\section*{How much does the nitrogen/carbon monoxide overlap at mass 28 cost me in accuracy?}

My residual-gas analyser gives ion currents at masses 12, 14, 16 and 28. Nitrogen and carbon monoxide both feed the peak at 28, and I want their separate partial pressures, because nitrogen would point me to an air leak. I know both cracking patterns and the noise of every channel, and I fit the two pressures by weighted least squares. How does the similarity of the patterns enter the error of each pressure? And would a quieter reading at mass 28 help?

\subsection*{Answer}

The error of each pressure is set by the part of its pattern that the other gases cannot imitate. The six problems below derive this and then apply it to your two gases.

\textbf{Premises.} The current in channel $k$ is $i_k=\sum_j S_{kj}p_j+\varepsilon_k$, where $p_j$ is the partial pressure of gas $j$ and the sensitivities $S_{kj}$ are known. The noise $\varepsilon_k$ has zero mean and known standard deviation $\sigma_k$, and is uncorrelated between channels. The fit puts no sign constraint on the pressures.

\subsubsection*{Problem 1: Put all channels on one noise scale}

Rewrite the weighted fit as an ordinary one, and state the condition that the fitted pressures $\hat p_j$ satisfy.

\textbf{Solution.} The fit minimises the squared residuals, each weighted by $1/\sigma_k^2$. Define
\begin{equation}
y_k=\frac{i_k}{\sigma_k},\qquad (\mathbf a_j)_k=\frac{S_{kj}}{\sigma_k},\qquad e_k=\frac{\varepsilon_k}{\sigma_k}.
\end{equation}
Then $\mathbf y=\sum_j p_j\mathbf a_j+\mathbf e$, each component of $\mathbf e$ has unit variance, and the fit minimises
\begin{equation}
\chi^2=\Bigl|\mathbf y-\sum_j p_j\mathbf a_j\Bigr|^2 .
\end{equation}
Setting the derivative with respect to each $p_l$ to zero gives
\begin{equation}
\mathbf a_l\cdot\Bigl(\mathbf y-\sum_j\hat p_j\mathbf a_j\Bigr)=0\quad\text{for every } l. \label{eq:normal}
\end{equation}
The residual is perpendicular to every noise-normalised pattern column.

\subsubsection*{Problem 2: Isolate one gas}

Let the columns be linearly independent. Find $\hat p_j$ without solving for the other pressures, and find its variance.

\textbf{Solution.} Split $\mathbf a_j$ into its orthogonal projection on the span of all the other columns and a remainder $\mathbf b_j$ perpendicular to that span. Linear independence ensures $\mathbf b_j\neq 0$. Since $\mathbf b_j$ is a linear combination of the columns, \eqref{eq:normal} makes the residual perpendicular to it as well:
\begin{equation}
\mathbf b_j\cdot\mathbf y=\sum_l \hat p_l\,\mathbf b_j\cdot\mathbf a_l .
\end{equation}
The terms with $l\neq j$ vanish, and $\mathbf b_j\cdot\mathbf a_j=|\mathbf b_j|^2$. Hence
\begin{equation}
\hat p_j=\frac{\mathbf b_j\cdot\mathbf y}{|\mathbf b_j|^2}. \label{eq:est}
\end{equation}
Inserting the model for $\mathbf y$ gives $\hat p_j=p_j+\mathbf b_j\cdot\mathbf e/|\mathbf b_j|^2$. The mean is the true pressure. The components of $\mathbf e$ are uncorrelated with unit variance, so $\mathbf b_j\cdot\mathbf e$ has variance $|\mathbf b_j|^2$, and
\begin{equation}
\operatorname{var}\hat p_j=\frac{1}{|\mathbf b_j|^2}. \label{eq:varb}
\end{equation}

\subsubsection*{Problem 3: Turn the remainder into an angle}

Express the variance through the angle $\phi_j$ between $\mathbf a_j$ and the span of all the other columns. By what factor does the overlap enlarge the standard deviation?

\textbf{Solution.} The angle between a vector and a subspace is the angle between the vector and its projection, taken between $0$ and $\pi/2$; it is $\pi/2$ if the projection is zero. The remainder is the side opposite this angle in a right triangle with hypotenuse $|\mathbf a_j|$, so $|\mathbf b_j|=|\mathbf a_j|\sin\phi_j$ and
\begin{equation}
\operatorname{var}\hat p_j=\frac{1}{|\mathbf a_j|^2\sin^2\phi_j}. \label{eq:main}
\end{equation}
If all the other pressures were known, their contributions could be subtracted from $\mathbf y$. The fit would then have the single column $\mathbf a_j$, with $\mathbf b_j=\mathbf a_j$ and variance $1/|\mathbf a_j|^2$. Having to fit the other gases too therefore multiplies the standard deviation by $1/\sin\phi_j$.

At $\phi_j=0$ the column is a combination $\mathbf a_j=\sum_{l\ne j}c_l\mathbf a_l$. Raising $p_j$ by $t$ and lowering each other $p_l$ by $c_l t$ then leaves every modelled current unchanged, so the data do not determine $p_j$. This is what happens if you record mass 28 alone: both columns have one component and are parallel.

\subsubsection*{Problem 4: Two gases}

Write the variances for two gases in terms of scalar products. How are the two errors correlated?

\textbf{Solution.} The span of the other columns is now a line. Cracking patterns have no negative entries, so $\mathbf a_1\cdot\mathbf a_2\ge0$ and both gases share one angle,
\begin{equation}
\cos\phi=\frac{\mathbf a_1\cdot\mathbf a_2}{|\mathbf a_1||\mathbf a_2|}.
\end{equation}
Equation \eqref{eq:main} becomes
\begin{equation}
\operatorname{var}\hat p_1=\frac{|\mathbf a_2|^2}{|\mathbf a_1|^2|\mathbf a_2|^2-(\mathbf a_1\cdot\mathbf a_2)^2}, \label{eq:two}
\end{equation}
and exchanging the indices gives $\operatorname{var}\hat p_2$.

By \eqref{eq:est}, the covariance is $\mathbf b_1\cdot\mathbf b_2/(|\mathbf b_1|^2|\mathbf b_2|^2)$. Here $\mathbf b_2=\mathbf a_2-\mathbf a_1(\mathbf a_1\cdot\mathbf a_2)/|\mathbf a_1|^2$, and $\mathbf b_1$ is perpendicular to $\mathbf a_2$, so
\begin{equation}
\mathbf b_1\cdot\mathbf b_2=-\frac{\mathbf a_1\cdot\mathbf a_2}{|\mathbf a_1|^2}\,|\mathbf b_1|^2 .
\end{equation}
Dividing the covariance by both standard deviations, $1/|\mathbf b_1|$ and $1/|\mathbf b_2|$, and using $|\mathbf b_j|=|\mathbf a_j|\sin\phi$, gives the correlation coefficient $-\cos\phi$. When the patterns overlap, an overestimate of one gas tends to accompany an underestimate of the other.

\subsubsection*{Problem 5: Make the shared peak quieter}

Two gases have the same sensitivity $S$ at a shared peak with noise $\sigma_s$. Write their columns as $\mathbf a_1=(\mathbf m_1,u)$ and $\mathbf a_2=(\mathbf m_2,u)$, with $u=S/\sigma_s$ and with $\mathbf m_1\neq\mathbf m_2$ holding the remaining channels. What happens to $\operatorname{var}\hat p_1$ as $\sigma_s\to0$?

\textbf{Solution.} Inserting the columns in \eqref{eq:two}, the terms in $u^4$ cancel:
\begin{equation}
\operatorname{var}\hat p_1=\frac{|\mathbf m_2|^2+u^2}{u^2|\mathbf m_1-\mathbf m_2|^2+D},\qquad D=|\mathbf m_1|^2|\mathbf m_2|^2-(\mathbf m_1\cdot\mathbf m_2)^2. \label{eq:u}
\end{equation}
Its derivative with respect to $u^2$ is
\begin{equation}
\frac{d\operatorname{var}\hat p_1}{d(u^2)}=-\frac{\bigl[\mathbf m_2\cdot(\mathbf m_1-\mathbf m_2)\bigr]^2}{\bigl(u^2|\mathbf m_1-\mathbf m_2|^2+D\bigr)^2}\le0 .
\end{equation}
Less noise at the shared peak never raises the variance, but the variance tends to a floor:
\begin{equation}
\operatorname{var}\hat p_1\ \ge\ \lim_{u\to\infty}\operatorname{var}\hat p_1=\frac{1}{|\mathbf m_1-\mathbf m_2|^2}. \label{eq:floor}
\end{equation}
Meanwhile $|\mathbf a_1|$ grows without bound and $|\mathbf b_1|$ stays at or below $|\mathbf m_1-\mathbf m_2|$, so $\sin\phi\to0$. The amplification factor $1/\sin\phi$ diverges although the error itself does not grow. The factor compares the error with the one you would have if the other gas were known, and that reference error shrinks to zero.

\subsubsection*{Problem 6: Nitrogen and carbon monoxide}

Apply this to your four channels. Take a model analyser with an assumed sensitivity of 1.0 pA/$\mu$Pa at mass 28 for both gases. The peak heights relative to mass 28 and the noise levels in the table are also assumed; the readings are exercise data.

\begin{center}
\begin{tabular}{lcccc}
Mass & N$_2$ pattern & CO pattern & Noise (pA) & Reading (pA)\\ \hline
12 & 0 & 0.05 & 0.01 & 0.16\\
14 & 0.07 & 0.01 & 0.01 & 0.165\\
16 & 0 & 0.02 & 0.01 & 0.055\\
28 & 1 & 1 & 0.05 & 5.02
\end{tabular}
\end{center}

Find both pressures with their standard errors, and decide which noise to reduce.

\textbf{Solution.} Multiplying each pattern by the sensitivity and dividing by the channel noise gives, in $\mu\mathrm{Pa}^{-1}$ and in the order of the table,
\begin{equation}
\mathbf a_{\mathrm{N_2}}=(0,\ 7.0,\ 0,\ 20.0),\qquad
\mathbf a_{\mathrm{CO}}=(5.0,\ 1.0,\ 2.0,\ 20.0).
\end{equation}
The squared lengths are 449 and 430 $\mu$Pa$^{-2}$, and the scalar product is 407 $\mu$Pa$^{-2}$. Thus $\cos\phi=0.926$ and $\phi=22.1^\circ$. Equations \eqref{eq:est} and \eqref{eq:main} give
\begin{equation}
\hat p_{\mathrm{N_2}}=(1.90\pm0.13)\ \mu\mathrm{Pa},\qquad
\hat p_{\mathrm{CO}}=(3.12\pm0.13)\ \mu\mathrm{Pa},
\end{equation}
where the uncertainties are one standard deviation. With the carbon monoxide pressure known, the nitrogen error would be 0.0472 $\mu$Pa; the overlap multiplies it by 2.65. The correlation coefficient is $-0.926$, so the errors partly cancel in the sum of the two pressures, whose standard deviation is 0.049 $\mu$Pa.

Now change one noise level at a time, using \eqref{eq:u}:

\begin{center}
\begin{tabular}{lccc}
Noise & $\phi$ (degrees) & $1/\sin\phi$ & N$_2$ error ($\mu$Pa)\\ \hline
As tabulated & 22.1 & 2.65 & 0.1252\\
Mass 28: one tenth & 2.31 & 24.8 & 0.1240\\
Masses 12, 14, 16: half & 39.8 & 1.56 & 0.06405
\end{tabular}
\end{center}

With equal noise $\sigma_m$ in the three minor channels and relative peak heights $f_k$, the floor \eqref{eq:floor} corresponds to the standard deviation
\begin{equation}
\frac{\sigma_m}{S\sqrt{\sum_{k=12,14,16}\bigl(f_k^{\mathrm{N_2}}-f_k^{\mathrm{CO}}\bigr)^2}}=0.1240\ \mu\mathrm{Pa}.
\end{equation}
Even a noiseless reading at mass 28 would lower the nitrogen error by just 0.95 percent. Halving the noise of the minor peaks multiplies it by 0.51. For this model analyser, the extra measuring effort belongs at masses 12, 14 and 16, where the two patterns differ.

With carbon monoxide fitted, the nitrogen error levels off as the noise at mass 28 falls, whereas with carbon monoxide known it keeps falling. The plot shows both errors for a noise of 0.01 pA in each minor channel, and the fitted one again with that noise halved; the sensitivity and the patterns are those of the model analyser. Halving the minor-peak noise lowers the fitted error across the whole range shown, while a quieter mass 28 hardly changes it.

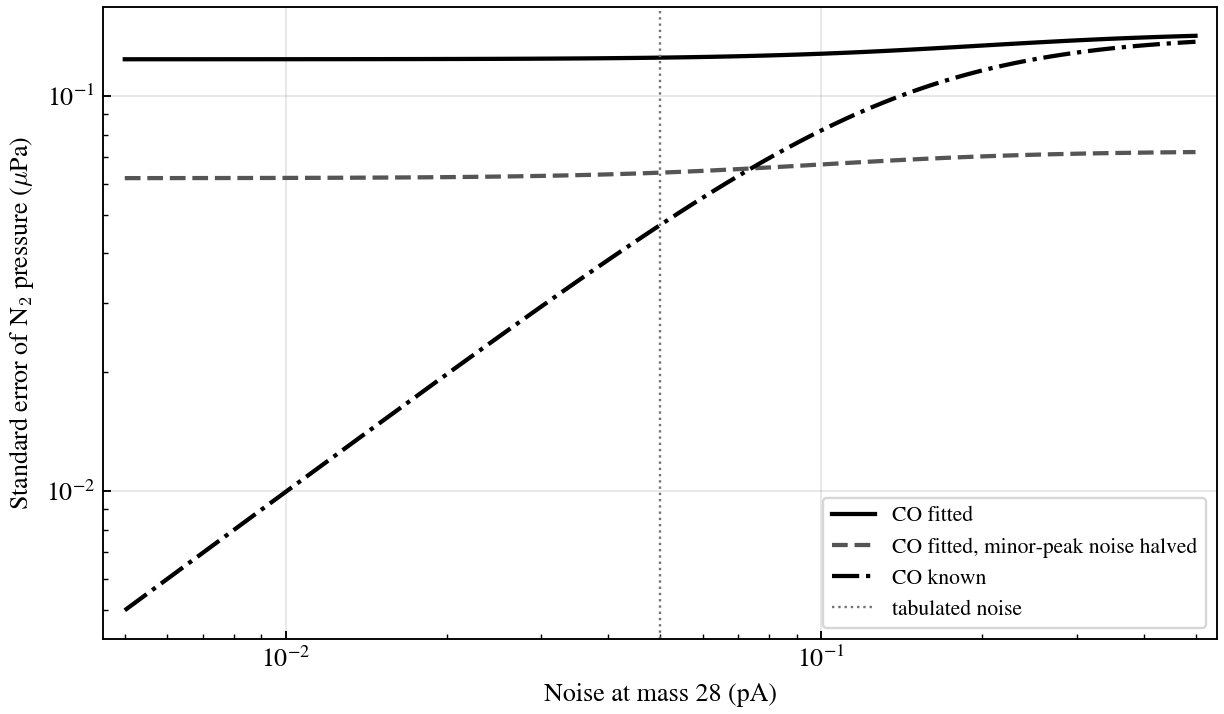

